Field enhancement of dopant diffusion: limits and scaling

Problem. Find the factor h by which the built-in field multiplies the Fickian flux of boron in silicon near a shallow junction. Derive its limits and crossovers, and its effect on the time step of an explicit solver.

Premises. The problem is one-dimensional and isothermal, and primes denote ∂/∂x. Boron is a mobile, fully ionised acceptor of charge −q and concentration C. It has a constant field-free diffusivity D, obeys the Einstein relation and takes no part in defect or cluster reactions. A uniform, immobile donor background N is included where stated. Holes and electrons are in equilibrium and follow Boltzmann statistics,

p = nᵢ exp(w), n = nᵢ exp(−w), w = −qψ/(k_B T),

where ψ is the electrostatic potential and the intrinsic concentration nᵢ is uniform. The factor h is defined by writing the boron flux as J = −hDC′.

Data. The temperature is 900 °C. The initial profile is C = C₀ exp(−x/L) for x ≥ 0, with C₀ = 10²⁰ cm⁻³ and L = 10 nm, and the background is N = 10¹⁸ cm⁻³. We assume nᵢ = 4 × 10¹⁸ cm⁻³ and D = 10⁻¹⁵ cm²/s. The permittivity is ε = 11.7 ε₀, a compiled value for silicon at room temperature (Ioffe Institute) that is assumed to hold at T. All numerical results belong to this model.

1. Dimensional analysis

The field is E = −ψ′ = (k_B T/q)w′. An acceptor drifts with velocity −(qD/k_B T)E = −Dw′, so

J = −D(C′ + Cw′), ∂C/∂t = −J′. (1)

Put c = C/(2nᵢ) and b = N/(2nᵢ). Poisson's equation, εψ″ = −q(p − n − C + N), becomes

λ²w″ = sinh w − (c − b), λ² = εk_B T/(2q²nᵢ). (2)

Measure x in units of L and t in units of L²/D. Three groups remain: the doping level c₀ = C₀/(2nᵢ), the background b and the screening ratio δ = λ/L. The diffusivity sets the time scale and drops out of h.

Here λ = 2.86 nm and L²/D = 1000 s, with c₀ = 12.5, b = 0.125 and δ = 0.286.

2. The enhancement factor

Take b = 0 and δ → 0. Equation (2) reduces to local neutrality, sinh w = c, whence w′ = c′/√(1 + c²). Substitution in (1) gives

h = 1 + c/√(1 + c²) = 1 + C/√(C² + 4nᵢ²). (3)

The second term rises monotonically from 0 towards 1, so 1 ≤ h < 2. For a donor the charge and the potential both change sign, and (3) is unchanged.

3. Low and high doping

The binomial series gives

c < 1: h = 1 + c − c³/2 + …
c > 1: h = 2 − 1/(2c²) + 3/(8c⁴) − …

At low doping the enhancement is linear, h − 1 ≈ C/(2nᵢ). At high doping w ≈ ln(2c), so Cw′ ≈ C′ and the drift flux approaches the diffusion flux. The deficit from 2 is then 2nᵢ²/C² to leading order.

The asymptotes 1 + c and 2 meet at c = 1, that is at C = 2nᵢ. Inverting (3) with g = h − 1 gives c = g/√(1 − g²), which locates the transition:

h = 11/10 at C = 8.04 × 10¹⁷ cm⁻³,
h = 3/2 at C = 2nᵢ/√3 = 4.62 × 10¹⁸ cm⁻³,
h = 19/10 at C = 1.65 × 10¹⁹ cm⁻³.

The initial profile has h₀ = h(c₀) = 1.9968 at the surface and passes h = 3/2 at a depth of 30.8 nm.

4. Spreading of the whole profile

Keep b = 0 and local neutrality. Integrating (3) from 0 to C defines

Φ = ∫h dC = 2nᵢ[c + √(1 + c²) − 1] = 2(p − nᵢ), J = −DΦ′. (4)

With zero flux through the surface the dose ∫C dx is conserved. Two integrations by parts give the growth of the mean square depth:

d⟨x²⟩/dt = 2Dh̄, h̄ = ∫Φ dx / ∫C dx.

For the initial profile dx = −L dc/c. With s₀ = √(1 + c₀²),

h̄ = 1 + [s₀ − 1 − ln((1 + s₀)/2)]/c₀. (5)

Its limits are

c₀ ≪ 1: h̄ = 1 + c₀/4 − c₀³/32 + …
c₀ ≫ 1: h̄ = 2 − [1 + ln(c₀/2)]/c₀ − 1/(2c₀²) + …

The average includes the dilute tail, and its deficit from 2 falls as (ln c₀)/c₀, more slowly than the local deficit 1/(2c₀²). It reaches 3/2 at c₀ = 3.30, whereas the local factor does so at c = 0.577. For the given profile h̄ = 1.77 initially.

Since C ≤ Φ < 2C, the bounds 1 ≤ h̄ < 2 hold at later times too. The initial value ⟨x²⟩ = 2L² therefore doubles in a time between L²/(2D) = 500 s and L²/D = 1000 s.

5. Weak and strong background

Restore b > 0 and write s = √(1 + (c − b)²). Neutrality now reads sinh w = c − b, so

h = 1 + c/s, dh/dc = (1 + b² − bc)/s³. (6)

At the metallurgical junction, c = b, the factor is 1 + b. It exceeds 2 wherever c > (1 + b²)/(2b), so the upper bound of part 2 needs the premise b = 0. The maximum lies at c = b + 1/b:

h_peak = 1 + √(1 + b²).

For b ≪ 1, h_peak = 2 + b²/2 + …, and the peak lies at c ≈ 1/b, far above the junction concentration. For b ≫ 1, h_peak = 1 + b + 1/(2b) + …, and the peak approaches the junction. The crossover is b = 1, or N = 2nᵢ, where the junction value reaches 2.

Without a background the factor climbs from 1 towards 2 and never crosses it, whereas with one it overshoots, peaks at c = b + 1/b and returns to 2 from above. The curves show the neutral result (6) against c for b = 0, the model value b = 0.125, b = 1 and b = 2. The model curve stays close to that for b = 0, while the peak reaches 2.41 for b = 1 and 3.24 for b = 2.

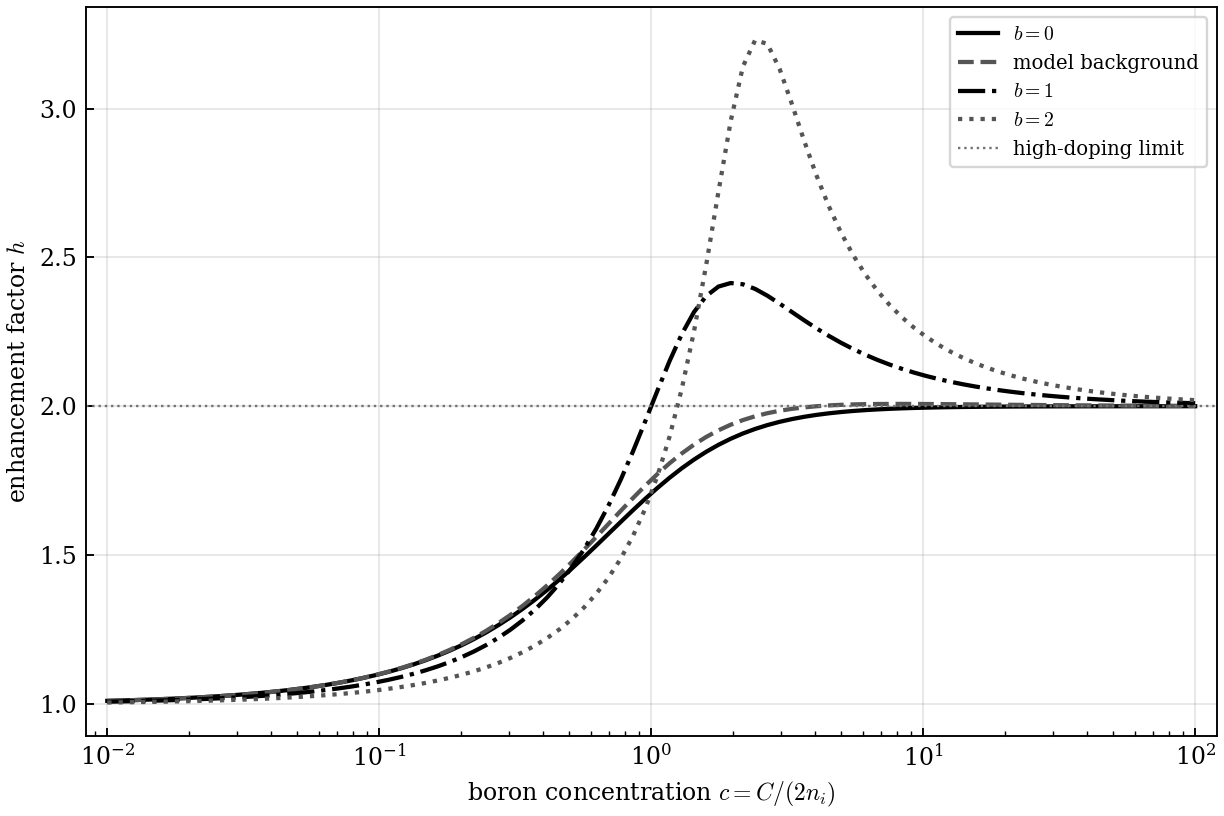

The model junction lies at L ln(C₀/N) = 46.1 nm and has h = 1.125. The factor exceeds 2 above C = 3.25 × 10¹⁹ cm⁻³ and peaks at 2.0078 for C = 6.50 × 10¹⁹ cm⁻³.

6. Long and short length scales

To cover both regimes of the screening ratio, add a small ripple a cos(x/ℓ) to a uniform level c in an unbounded medium, and put η = λ/ℓ. Linearise (2), using cosh w = s. The ripple in w has amplitude a/(s + η²), and (1) gives

h = 1 + c/(s + η²). (7)

Its limits are

η² ≪ s: h = 1 + c/s − cη²/s² + …
η² ≫ s: h = 1 + c/η² − cs/η⁴ + …

Long ripples recover the neutral result (6), and short ones relax with h → 1. The field term is halved at η² = s, that is at the local screening length ℓ = λ/√s. This length is 0.811 nm at the surface concentration and 2.86 nm at the junction concentration.

For the exponential profile, away from the surface, expand w = arsinh(c − b) + δ²w₁ + … and use L ∂/∂x = −c ∂/∂c. Order δ² of (2) gives

w₁ = (1/s)(c ∂/∂c)² arsinh(c − b) = c/s² − c²(c − b)/s⁴.

Since h = 1 + c dw/dc, the junction value is

h = 1 + b + δ²b(1 − b²) + … (8)

The δ² term is 0.010 in the model. For b ≫ 1 its ratio to the neutral field term b tends to −(δb)², so a small correction at a strongly doped junction requires δb ≪ 1.

7. Consequence for the solver

Return to b = 0 and local neutrality. On cells of width Δx, equation (4) gives the conservative scheme

dC_j/dt = D(Φ_(j+1) − 2Φ_j + Φ_(j−1))/Δx²,

with zero flux through the two end faces. Its Jacobian is (D/Δx²)AH, where A is the symmetric second-difference matrix and H = diag(h_j). By Gershgorin's theorem the eigenvalues of A lie in [−4, 0].

The product AH is similar to the symmetric matrix √H A √H. If h_j ≤ h₀ in every cell, as for the initial profile, the Rayleigh quotient places the Jacobian's eigenvalues μ in [−4Dh₀/Δx², 0]. The linearised forward Euler condition |1 + μΔt| ≤ 1 is therefore met when

Δt ≤ Δx²/(2Dh₀). (9)

For Δx = 1 nm this bound is 2.50 s, against 5 s with h = 1. Covering the time L²/D at this step takes 2h₀(L/Δx)² ≈ 400 steps. The field raises this count by a factor below 2, while halving Δx multiplies it by 4. Because h < 2 under the premises of (3), the step Δt = Δx²/(4D) meets the linearised condition at every concentration.